## Piezoresistance coefficients of an n-type silicon gauge from four loading lines

Two beams are cut from one (001) silicon wafer, beam A along [100] and beam B along [110]. Each carries two long n-type gauges, one parallel to the beam and one across it in the wafer plane. The parallel gauge on beam A is the strain gauge to be calibrated. An axial load puts each beam under a uniaxial stress $X$, positive in tension, and the fractional resistance changes are read at five stresses.

The readings below are made for this exercise and rounded as data are. All resistance changes are in percent.

| $X$ (MPa) | A, parallel | A, across | B, parallel | B, across |
|---|---|---|---|---|
| 4 | -0.385 | 0.199 | -0.119 | -0.069 |
| 8 | -0.776 | 0.404 | -0.242 | -0.133 |
| 12 | -1.159 | 0.603 | -0.358 | -0.201 |
| 16 | -1.551 | 0.802 | -0.477 | -0.265 |
| 20 | -1.935 | 1.006 | -0.599 | -0.333 |

The following error data belong to the exercise:

- Each reading has an independent error of standard deviation $\sigma_y$ = 0.002 percent, rounding included.
- The true stress is $(1+g)X$, with one unknown $g$ for both beams, of mean zero and standard deviation $u_g$ = 1 percent.
- Each beam axis lies within $\delta_m$ = 0.02 rad of its nominal direction in the wafer plane.

The task is to infer the three piezoresistance coefficients $\pi_{11}$, $\pi_{12}$, $\pi_{44}$ of the gauge material, with their errors.

### The response of the resistivity

Take axes along the cube edges. For a crystal of point group $m\bar3m$ and to first order in stress, the resistivity tensor changes by

$$\frac{\Delta\rho_{11}}{\rho_0}=\pi_{11}\sigma_{11}+\pi_{12}(\sigma_{22}+\sigma_{33}),\qquad \frac{\Delta\rho_{23}}{\rho_0}=\pi_{44}\sigma_{23},$$

and by the cyclic permutations of these relations. This fixes the convention for $\pi_{44}$: it multiplies the tensor component $\sigma_{23}$ once.

Let the current flow along the unit vector $\mathbf u$ and let the uniaxial stress act along the unit vector $\mathbf t$, so that $\sigma_{ij}=Xt_it_j$. In a long gauge the current density is held along $\mathbf u$, and the field component along the gauge is set by $\rho_{uu}=\sum_{ij}u_i\rho_{ij}u_j$. Hence

$$\frac{\Delta\rho_{uu}}{\rho_0X}=\sum_i u_i^2\left[\pi_{11}t_i^2+\pi_{12}(1-t_i^2)\right]+\pi_{44}\sum_{i\ne j}u_iu_jt_it_j .$$

The last sum equals $(\mathbf u\cdot\mathbf t)^2-\sum_iu_i^2t_i^2$. With $P=\pi_{11}-\pi_{12}-\pi_{44}$ this gives

$$\frac{\Delta\rho_{uu}}{\rho_0X}=\pi_{12}+\pi_{44}(\mathbf u\cdot\mathbf t)^2+P\sum_iu_i^2t_i^2 .$$

Write $(l_1,m_1,n_1)$ for the direction cosines of the current and $(l_2,m_2,n_2)$ for those of the stress. For parallel directions, $\sum_iu_i^4=1-2(l_1^2m_1^2+m_1^2n_1^2+n_1^2l_1^2)$, and the longitudinal coefficient is

$$\pi_L=\pi_{11}-2P\left(l_1^2m_1^2+m_1^2n_1^2+n_1^2l_1^2\right).$$

For perpendicular directions $\mathbf u\cdot\mathbf t=0$, and the transverse coefficient is

$$\pi_T=\pi_{12}+P\left(l_1^2l_2^2+m_1^2m_2^2+n_1^2n_2^2\right).$$

### The response of the resistance

A resistance also changes because the gauge changes shape. A gauge of length $\ell$ and volume $V$ has cross-section $V/\ell$, so $R=\rho_{uu}\ell^2/V$. If the gauge strains with the beam, then to first order

$$\frac{\Delta R}{R}=\frac{\Delta\rho_{uu}}{\rho_0}+2\,\mathbf u\cdot\varepsilon\,\mathbf u-\mathrm{tr}\,\varepsilon .$$

The elastic rotation of the gauge axis adds no first-order term, since the unstressed resistivity of a cubic crystal is isotropic.

Define the compliances by $\varepsilon_{11}=s_{11}\sigma_{11}+s_{12}(\sigma_{22}+\sigma_{33})$ and $2\varepsilon_{23}=s_{44}\sigma_{23}$. The strain then has the same form as the resistivity change, with $s_{11}$, $s_{12}$, $s_{44}/2$ in place of $\pi_{11}$, $\pi_{12}$, $\pi_{44}$. Its trace is $(s_{11}+2s_{12})X$ for every $\mathbf t$. The resistance therefore obeys the same orientation laws as the resistivity, with the coefficients

$$\kappa_{11}=\pi_{11}+s_{11}-2s_{12},\qquad \kappa_{12}=\pi_{12}-s_{11},\qquad \kappa_{44}=\pi_{44}+s_{44}.$$

Put $Q=\kappa_{11}-\kappa_{12}-\kappa_{44}$. For a beam in the (001) plane at angle $\theta$ from [100], the two gauges respond with

$$\kappa_L(\theta)=\kappa_{11}-\tfrac12Q\sin^2 2\theta,\qquad \kappa_T(\theta)=\kappa_{12}+\tfrac12Q\sin^2 2\theta .$$

Their sum does not depend on $\theta$. Their difference changes from $\kappa_{11}-\kappa_{12}$ at $\theta=0$ to $\kappa_{44}$ at $\theta=\pi/4$. Beam A alone, if exactly aligned, thus fixes $\kappa_{11}$ and $\kappa_{12}$ but says nothing about $\kappa_{44}$; beam B supplies it.

### Slopes and the noise check

Each column $y_j$ is fitted by a line through the origin. Setting the derivative of $\sum_j(y_j-kX_j)^2$ to zero gives

$$k=\frac{\sum_jX_jy_j}{\sum_jX_j^2},\qquad \sigma_k=\frac{\sigma_y}{\sqrt{\sum_jX_j^2}} .$$

The second relation follows because $k$ is a sum of independent readings with weights $X_j/\sum_iX_i^2$. The slopes, in GPa$^{-1}$, are

| Gauge | Symbol | Slope |
|---|---|---|
| A, parallel | $k_1$ | -0.9679 |
| A, across | $k_2$ | 0.5025 |
| B, parallel | $k_3$ | -0.2991 |
| B, across | $k_4$ | -0.1665 |

Each slope has the standard deviation $\sigma_k$ = 0.00067 GPa$^{-1}$ from the reading noise.

The scatter about the lines tests the stated $\sigma_y$. Each line has five readings and one fitted slope, so the expected sum of its squared residuals is $4\sigma_y^2$. The sum over all four lines, divided by $16\sigma_y^2$, is 0.84. For Gaussian noise this ratio has mean 1 and standard deviation $\sqrt{2/16}$, and the value found lies within one standard deviation of the mean.

### Four slopes, three unknowns

For exact alignment the forward relations are

$$k_1=\kappa_{11},\quad k_2=\kappa_{12},\quad k_3=\tfrac12(\kappa_{11}+\kappa_{12}+\kappa_{44}),\quad k_4=\tfrac12(\kappa_{11}+\kappa_{12}-\kappa_{44}).$$

They imply one condition on the data, $k_1+k_2=k_3+k_4$. The difference

$$\Delta=(k_1+k_2)-(k_3+k_4)$$

has zero mean and standard deviation $2\sigma_k$ if the model holds. The data give $\Delta$ = 0.00018 GPa$^{-1}$ against $2\sigma_k$ = 0.00135 GPa$^{-1}$, so the condition is met within the noise.

The angle-independent sum makes this check insensitive to the cut of either beam. It does respond to a difference of stress scale between the beams. If beam A had the scale error $g_A$ and beam B the scale error $g_B$, then to first order the mean of $\Delta$ would be $(g_A-g_B)(\kappa_{11}+\kappa_{12})$. The data thus yield $g_A-g_B$ = -0.04 percent, with a standard deviation of 0.29 percent. This supports the premise of a common $g$, but leaves the common $g$ itself undetermined.

For the least-squares solution, form the sums and differences $k_1\pm k_2$ and $k_3\pm k_4$. These four combinations are uncorrelated and have equal variances $2\sigma_k^2$. Both sums measure $\kappa_{11}+\kappa_{12}$ and are averaged, while each difference measures one parameter combination. Therefore

$$\hat\kappa_{11}=\tfrac14(3k_1-k_2+k_3+k_4),$$

$$\hat\kappa_{12}=\tfrac14(-k_1+3k_2+k_3+k_4),\qquad \hat\kappa_{44}=k_3-k_4 .$$

The results are $\hat\kappa_{11}$ = -0.9679, $\hat\kappa_{12}$ = 0.5024 and $\hat\kappa_{44}$ = -0.1326, all in GPa$^{-1}$.

### Removing the change of shape

Inverting the cubic stiffness matrix gives

$$s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},$$

$$s_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad s_{44}=\frac1{C_{44}} .$$

The values compiled by Oses (2018) for silicon are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. They are used here for the beam and the gauge alike. They give $s_{11}$ = 0.00769, $s_{12}$ = -0.00214 and $s_{44}$ = 0.01258, in GPa$^{-1}$.

Collect the shape terms in the vector

$$\gamma=(s_{11}-2s_{12},\;-s_{11},\;s_{44}),$$

so that $\pi=\kappa-\gamma$ component by component. The inferred coefficients are then

- $\hat\pi_{11}$ = -0.9799 GPa$^{-1}$,
- $\hat\pi_{12}$ = 0.5101 GPa$^{-1}$,
- $\hat\pi_{44}$ = -0.1452 GPa$^{-1}$.

Omitting the shape correction would shift $\hat\pi_{44}$ by $s_{44}$, which exceeds ten times the reading-noise error $\sqrt2\,\sigma_k$ of that coefficient.

### How the random and scale errors carry through

**Reading noise.** The estimates are linear in four independent slopes of equal variance. With the weights above, the covariance matrix of $(\hat\kappa_{11},\hat\kappa_{12},\hat\kappa_{44})$ is $\sigma_k^2M$, where

$$M=\begin{pmatrix}3/4&-1/4&0\\-1/4&3/4&0\\0&0&2\end{pmatrix}.$$

The second beam lowers the variance of $\hat\kappa_{11}$ from $\sigma_k^2$ to $\tfrac34\sigma_k^2$ through the shared sum.

**Stress scale.** The true stress is $(1+g)X$, so the fitted slopes equal $(1+g)$ times the true coefficients. The corrected coefficient is $\hat\kappa/(1+g)$, and its first-order change is $-g\hat\kappa$. The shape term $\gamma$ does not depend on the load reading. The scale error of $\hat\pi$ is therefore proportional to $\hat\kappa$ and not to $\hat\pi$.

**Elastic constants.** Let the three stiffnesses carry a common relative error $c$, with an assumed standard deviation $u_C$ = 2 percent. All compliances then scale as $1/(1+c)$, and $\hat\pi$ changes by $+c\gamma$ to first order.

The three sources are independent, so their covariances add:

$$\mathrm{Cov}(\hat\pi)=\sigma_k^2M+u_g^2\,\hat\kappa\hat\kappa^{T}+u_C^2\,\gamma\gamma^{T}.$$

The square roots of the diagonal terms, in GPa$^{-1}$, are

| Coefficient | Reading noise | Stress scale | Elastic constants | Combined |
|---|---|---|---|---|
| $\pi_{11}$ | 0.00058 | 0.00968 | 0.00024 | 0.00970 |
| $\pi_{12}$ | 0.00058 | 0.00502 | 0.00015 | 0.00506 |
| $\pi_{44}$ | 0.00095 | 0.00133 | 0.00025 | 0.00165 |

For each coefficient the stress scale is the largest of the three sources. It also ties the errors together: the correlation coefficient of $\hat\pi_{11}$ and $\hat\pi_{12}$ is -0.994. An error calculation for a quantity that contains both must include the off-diagonal term.

### How misalignment carries through

Let beam A lie at angle $\delta_A$ from [100] and beam B at angle $\delta_B$ from [110]. Define $a=\sin^22\delta_A$ and $b=\sin^22\delta_B$. The sums of slopes are unchanged, while the differences become

$$k_1-k_2=\kappa_{11}-\kappa_{12}-Qa,\qquad k_3-k_4=\kappa_{44}+Qb .$$

Inserting these into the estimators gives the shifts

$$\hat\kappa_{11}-\kappa_{11}=-\tfrac12Qa,\qquad \hat\kappa_{12}-\kappa_{12}=+\tfrac12Qa,\qquad \hat\kappa_{44}-\kappa_{44}=+Qb .$$

Since $a$ and $b$ cannot be negative, each shift has a fixed sign. It is a bias and does not average out over misalignments of both signs.

With $Q$ taken from the fit, -1.3377 GPa$^{-1}$, and $\delta_m$ as the bound, $\hat\pi_{11}$ lies above the true value by at most 0.00107 GPa$^{-1}$. This is below its combined standard deviation. The estimate $\hat\pi_{44}$ lies below the true value by at most 0.00214 GPa$^{-1}$, which is above its combined standard deviation. 

### The calibrated gauge

For the parallel gauge on beam A, the axial strain is $\varepsilon=s_{11}X$. Its gauge factor under uniaxial stress is

$$G=\frac{\Delta R/R}{\varepsilon}=\frac{\kappa_{11}}{s_{11}} .$$

The data and the elastic constants give $G$ = -125.9. Here $\hat\kappa_{11}$ carries the reading noise and the scale error, and $1/s_{11}$ carries the relative error $c$. For exact alignment,

$$\left(\frac{u_G}{G}\right)^2=\frac{3\sigma_k^2}{4\hat\kappa_{11}^2}+u_g^2+u_C^2,$$

which gives $u_G$ = 2.8.

### A result free of the stress scale

The inferred coefficients also locate a beam direction for which the gauge across the beam does not respond. Setting $\kappa_T(\theta_0)=0$ gives

$$q\equiv\sin^22\theta_0=-\frac{2\kappa_{12}}{Q}=\frac{2\kappa_{12}}{\kappa_{12}+\kappa_{44}-\kappa_{11}} .$$

A common factor $1+g$ cancels in this ratio, and no elastic constant enters. The data give $\theta_0$ = 30.04° from [100].

The response across the beam falls through zero at $\theta_0$, between the directions of the two calibration beams. The curves show $\kappa_T(\theta)$ and, for comparison, $\kappa_L(\theta)$, with the coefficients held at the fitted values $\hat\kappa_{11}$ = -0.9679, $\hat\kappa_{12}$ = 0.5024 and $\hat\kappa_{44}$ = -0.1326 GPa$^{-1}$. The points are the four measured slopes, placed at the nominal beam directions.

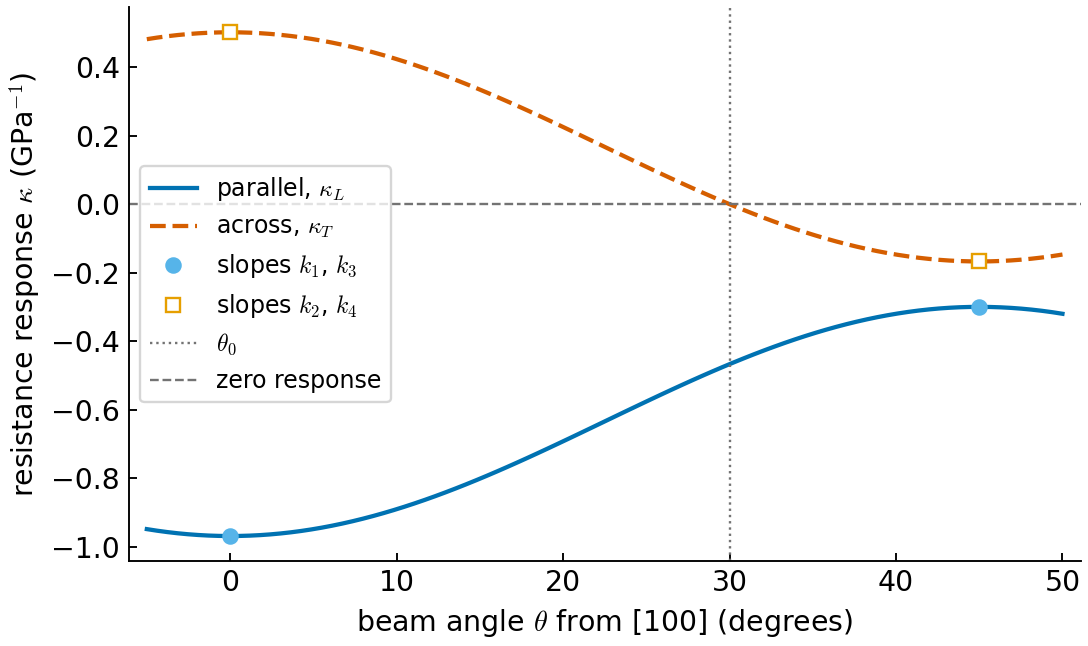

For the noise, put $v=\hat\kappa_{44}-\hat\kappa_{11}$ and $w=\hat\kappa_{12}+v$. The derivatives of $q$ with respect to $(\kappa_{11},\kappa_{12},\kappa_{44})$ are $(2/w^2)(\hat\kappa_{12},\,v,\,-\hat\kappa_{12})$. Contracting them with $\sigma_k^2M$ yields

$$u_q=\frac{2\sigma_k}{w^2}\sqrt{\tfrac{11}{4}\hat\kappa_{12}^2+\tfrac34v^2-\tfrac12\hat\kappa_{12}v},\qquad u_{\theta}=\frac{u_q}{2\sin4\theta_0} .$$

The second relation uses $dq=2\sin4\theta_0\,d\theta_0$. The result is $u_\theta$ = 0.025°.

Misalignment of the calibration beams changes the inferred $q$ to

$$\hat q=\frac{q-a}{1-a-b}\approx q-(1-q)a+qb,$$

where the last form is of first order in $a$ and $b$. At the bound $\delta_m$, the inferred angle can thus be too large by 0.040° or too small by 0.013°. The larger of these limits exceeds $u_\theta$. 